Quantum Smoluchowski equation and its escape rate

Student: I want the rate at which an overdamped solvent coordinate carries an electron-transfer system over its barrier when the bath is cold. My first thought is to take the classical Smoluchowski equation and leave it alone. Strong friction should kill quantum effects.

Lecturer: Let us test that thought from stated premises.

Conventions first. A prime means d/dq, k is Boltzmann's constant, β = 1/kT, ν_n = 2πn/(ħβ), ψ is the digamma function and C is Euler's constant. The reactant minimum has V = 0 and V″ = Mω₀². The barrier top has V = V_b and V″ = −Mω_b². I write ω for the larger of ω₀ and ω_b, and take |V″| to be at most of order Mω².

Premises:

(1) The coordinate q, with mass M, moves on one smooth, confining adiabatic surface V(q). It is coupled linearly to a harmonic bath with ohmic friction γ. The usual counterterm is included, so V is the potential felt when the bath has relaxed around a fixed q.

(2) Friction is strong: γ ≫ ω and γ/ω² ≫ ħβ. A length squared λ, found below, satisfies βλMω² ≪ 1, and the equation of motion is derived to first order in λ.

(3) On times long compared with 1/γ and ħβ, the position density P(q,t) obeys a time-local equation with one drift and one diffusion term. The mean noise force is zero.

(4) For the rate, βV_b ≫ 1, and V is harmonic over the thermal widths of the well and the barrier.

Nothing here requires ħβγ to be small. The quantum regime of interest is ħβγ ≫ 1.

1. How far does the coordinate spread?

Student: Then show me where a quantum effect survives.

Lecturer: In equilibrium. The position density is a sum over imaginary-time paths x(τ) of period ħβ that pass through q at τ = 0. Split each path into its mean and its fluctuation:

x(τ) = x₀ + y(τ),   y(τ) = Σ_{n≠0} x_n exp(iν_nτ),   x_{−n} = x_n*.

The kinetic and bath parts of the action give the weight

exp[ −βM Σ_{n≥1} (ν_n² + γν_n)|x_n|² ].

This is Gaussian in the complex number x_n, so ⟨|x_n|²⟩ = 1/[βM(ν_n² + γν_n)]. The modes n and −n contribute equally to ⟨y²⟩, which is therefore

λ ≡ ⟨y²⟩ = (2/βM) Σ_{n≥1} 1/(ν_n² + γν_n).

Put g = γ/ν₁ = ħβγ/2π. Partial fractions give

Σ 1/[n(n+g)] = (1/g) Σ [1/n − 1/(n+g)] = [ψ(1+g) + C]/g.

Since 2/(βMν₁²g) = ħ/(πMγ), we have

λ = (ħ/πMγ) [ψ(1 + ħβγ/2π) + C].

For ħβγ ≫ 1 the bracket tends to ln(ħβγ/2π) + C.

Student: So λ falls as γ grows. That supports my objection.

Lecturer: At fixed temperature λ does tend to zero, because ln γ grows more slowly than γ. But the rate will contain λ multiplied by β, in an exponent. The size of that product decides the matter, and it depends on temperature.

2. The equilibrium density

Student: Can't I just replace V by its average over a Gaussian of variance λ?

Lecturer: That captures one of two contributions to the correction. The path mean x₀ feels a smeared potential, but P refers to the point x₀ + y(0), which is itself displaced from x₀. Take any smooth test function F and expand the potential part of the action:

(1/ħ)∫V(x₀+y)dτ = βV(x₀) + (V″(x₀)/2ħ)∫y²dτ + …

The linear term is absent because y has zero mean over the period. Now average over y. Odd moments vanish. Fourth moments are of order λ², because they are sums of products of two correlations, each bounded by λ. Up to normalisation,

∫F P dq = ∫dx₀ e^{−βV} [F + ½λF″ − ½βλV″F].

Integrating the F″ term by parts twice moves both derivatives onto e^{−βV}:

P_eq ∝ e^{−βV}(1 − ½βλV″) + ½λ(e^{−βV})″.

Since (e^{−βV})″ = (β²V′² − βV″)e^{−βV}, the two contributions combine into

P_eq ∝ e^{−βV} [1 − βλV″ + ½β²λV′²].

Student: I'd like a check. For V = ½Mω₀²q² I expect the variance to grow by λ.

Lecturer: Write s = kT/(Mω₀²), so βλV″ = λ/s and ½β²λV′² = λq²/(2s²). With Gaussian moments, the second moment of the bracketed density is s − λ + 3λ/2 = s + λ/2, and its norm is 1 − λ/(2s). Their ratio is s + λ to first order, as you expected.

3. The equation of motion

Student: An equilibrium density does not give dynamics. Many equations share one stationary state.

Lecturer: Correct, so we need the drift separately. By premise (3),

∂P/∂t = ∂/∂q [ f(q)P + ∂/∂q (h(q)P) ].

Multiply by q and integrate by parts. The h term integrates to zero because P vanishes at the far ends, leaving d⟨q⟩/dt = −∫fP dq.

The ohmic quantum Langevin equation has the mean

M d²⟨q⟩/dt² + Mγ d⟨q⟩/dt + ⟨V′(q)⟩ = 0.

The slow motion has rates of order ω²/γ, so the first term is smaller than the second by a factor of order ω²/γ². Dropping it gives d⟨q⟩/dt = −∫V′P dq/(Mγ). The average needs no more than P, because V′ depends on position alone. Comparing the two expressions for every smooth P gives f = V′/(Mγ).

Student: Good, the drift keeps the bare force. And h?

Lecturer: Write h = kT D(q)/(Mγ). In equilibrium the current is constant in q and vanishes at the far ends, so it is zero:

V′P_eq + kT (D P_eq)′ = 0.

With the density of section 2, the solution is

D P_eq ∝ e^{−βV}(1 + ½β²λV′²).

To verify, differentiate the right side:

−βV′e^{−βV}(1 + ½β²λV′²) + β²λV′V″e^{−βV} = −βV′e^{−βV}[1 − βλV″ + ½β²λV′²].

This is −βV′P_eq, as required. An added constant in D P_eq is excluded because D P_eq vanishes at the far ends. Dividing by P_eq and keeping first order,

D = 1 + βλV″ + O(λ²).

Student: I have seen a fraction instead.

Lecturer: To this order we may write

D(q) = 1/[1 − βλV″(q)].

The fraction has a practical merit: 1/D is linear in V″, so the zero-current condition integrates in closed form. Under premise (2) the denominator is positive. The quantum Smoluchowski equation is then

∂P/∂t = (1/Mγ) ∂/∂q [ V′P + kT ∂/∂q (D P) ].

Setting λ = 0 returns your classical equation.

4. The escape rate

Student: Now the barrier. Do I put a position-dependent temperature into Kramers' formula?

Lecturer: Solve for the steady current instead. Feed the reactant well, absorb at a point c beyond the barrier, and set u = DP. Then P = (1 − βλV″)u, and the current J satisfies

−MγJ = V′(1 − βλV″)u + kT u′.

Define Φ = βV − ½β²λV′². Its derivative is Φ′ = βV′(1 − βλV″), so

−MγJ = kT e^{−Φ} (e^{Φ}u)′.

Multiply by e^{Φ} and integrate from the well bottom to c, where u = 0. With A the value of e^{Φ}u at the bottom,

MγJ ∫e^{Φ}dq = kT A.

Because βV_b ≫ 1, this integral accumulates near the barrier top. Hence e^{Φ}u stays close to A throughout the well, and the population there is

N = A ∫_well (1 − βλV″) e^{−Φ} dq.

The rate is

κ = J/N = (kT/Mγ) / (I_w I_b),

where I_w = ∫_well (1 − βλV″)e^{−Φ}dq and I_b = ∫_barrier e^{Φ}dq.

Student: Both are Gaussian by premise (4). Let me do them. I set a = βλMω₀² and b = βλMω_b², with x measured from each stationary point.

In the well, Φ = ½βMω₀²(1−a)x², so

I_w = (1−a) √{2π/[βMω₀²(1−a)]} = √{2π(1−a)/(βMω₀²)}.

At the barrier, Φ = βV_b − ½βMω_b²(1+b)x², so

I_b = e^{βV_b} √{2π/[βMω_b²(1+b)]}.

Therefore

κ = (ω₀ω_b/2πγ) e^{−βV_b} √[(1+b)/(1−a)].

Lecturer: Correct. To first order in λ the logarithm of the square root is (a+b)/2, which gives

κ = (ω₀ω_b/2πγ) exp(−βV_b) exp[βλM(ω₀² + ω_b²)/2].

The last factor exceeds one. Quantum spreading broadens the density in the well and also assists passage at the top.

5. Why an exponential?

Student: I object. You had a square root, and you replaced it by an exponential that agrees to first order. Why should I prefer yours?

Lecturer: The equation of motion cannot decide, since it was derived to first order. The Wolynes rate can. For harmonic extrema, βV_b ≫ 1 and ν₁² + γν₁ > ω_b², it reads

κ_W = (ω₀μ/2πω_b) e^{−βV_b} Π_{n≥1} (ν_n² + γν_n + ω₀²)/(ν_n² + γν_n − ω_b²),

where μ is the positive root of μ² + γμ = ω_b². From μ = ω_b²/(γ+μ), strong friction gives μ → ω_b²/γ, and the prefactor becomes ω₀ω_b/(2πγ).

For the product, set x_n = ω₀²/(ν_n² + γν_n) and y_n = ω_b²/(ν_n² + γν_n). Its logarithm is

Σ [ln(1+x_n) − ln(1−y_n)] = Σ(x_n + y_n) + R.

By the definition of λ, the leading sum is

Σ(x_n + y_n) = ½βλM(ω₀² + ω_b²).

That is the exponent we found.

Student: And R?

Lecturer: For positive x, ln(1+x) lies between x − x²/2 and x. For 0 < y < 1, −ln(1−y) lies between y and y + y²/[2(1−y)]. Therefore

−½Σx_n² < R < ½Σy_n²/(1−y₁).

Since x_n < ω₀²/(γν_n) and Σ1/n² = π²/6,

Σx_n² < (ħβω₀²/γ)²/24,

and the same bound holds for y_n with ω_b. These bounds contain no logarithm of ħβγ. Expanding the logarithm of your square root gives (a+b)/2 + (a²−b²)/4 + …, and a² carries the square of ψ(1+g) + C. When ħβγ is large and ω₀ ≠ ω_b, that second-order term carries a squared logarithm which the Wolynes product does not have. So the exponential is the form to keep.

6. Numbers for a cold solvent

Student: Then give me numbers for electron transfer in cold methanol.

Lecturer: We take a model solvent coordinate of that kind at a given temperature of 190 K. The following parameters are assumed: γ = 5 × 10¹⁴ s⁻¹, ω₀ = 4 × 10¹³ s⁻¹, ω_b = 3 × 10¹³ s⁻¹ and V_b = 0.15 eV. The results belong to this model, not to methanol itself. No mass is needed, because λM does not contain M.

First the premises:

γ/ω₀ = 12.5
ħβω₀²/γ = 0.129
ħβγ = 20.1
βV_b = 9.16

Next the quantum correction:

g = ħβγ/2π = 3.20
ψ(1+g) + C = 1.89
a = (ħβω₀²/πγ)[ψ(1+g) + C] = 0.0773
b = (ħβω_b²/πγ)[ψ(1+g) + C] = 0.0435
exp[(a+b)/2] = 1.062

Finally the rates:

classical, λ = 0: 4.01 × 10⁷ s⁻¹
quantum Smoluchowski: 4.26 × 10⁷ s⁻¹

Student: So the correction raises the rate by 6.23 percent. And the full Wolynes expression?

Lecturer: With the root μ and the full product retained, it gives 4.25 × 10⁷ s⁻¹. Our strong-friction result differs from it by 0.37 percent. For the logarithm of the quantum factor, the product gives 0.06031, our exponent gives 0.06041, and your square root gives 0.06153. The exponential is the closer of the two.

This comparison of the exponential and the square root with the Wolynes product can be repeated at other temperatures, with γ = 5 × 10¹⁴ s⁻¹, ω₀ = 4 × 10¹³ s⁻¹ and ω_b = 3 × 10¹³ s⁻¹ held fixed. The plot shows the logarithm of the quantum factor in all three forms. On cooling, the square root rises visibly above the product, while our exponent stays close to it.

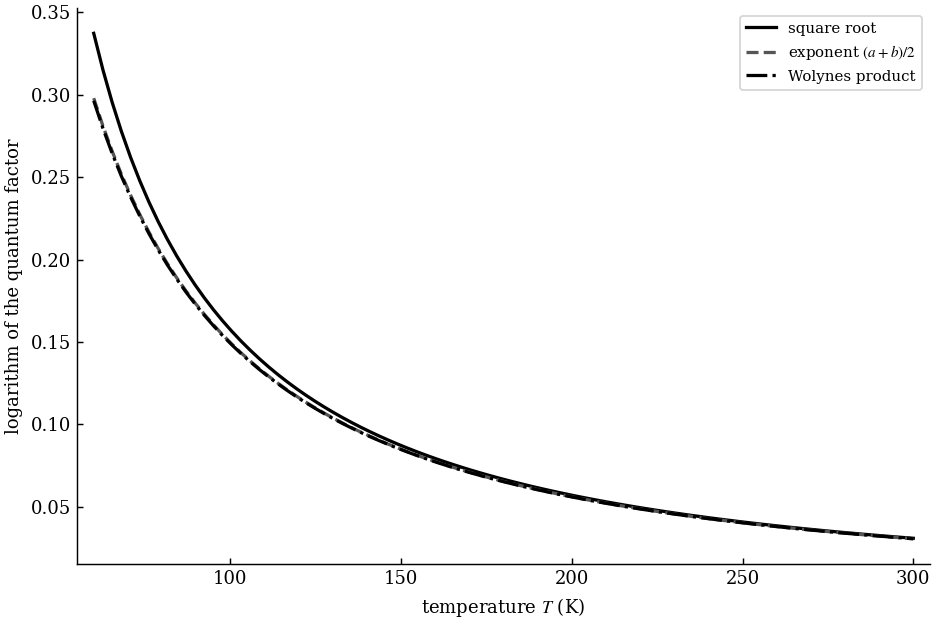

Student: Then strong friction has not removed the quantum effect in this model. It has reduced it to one length squared, λ, which changes the diffusion term and raises the escape rate from 4.01 × 10⁷ to 4.26 × 10⁷ s⁻¹.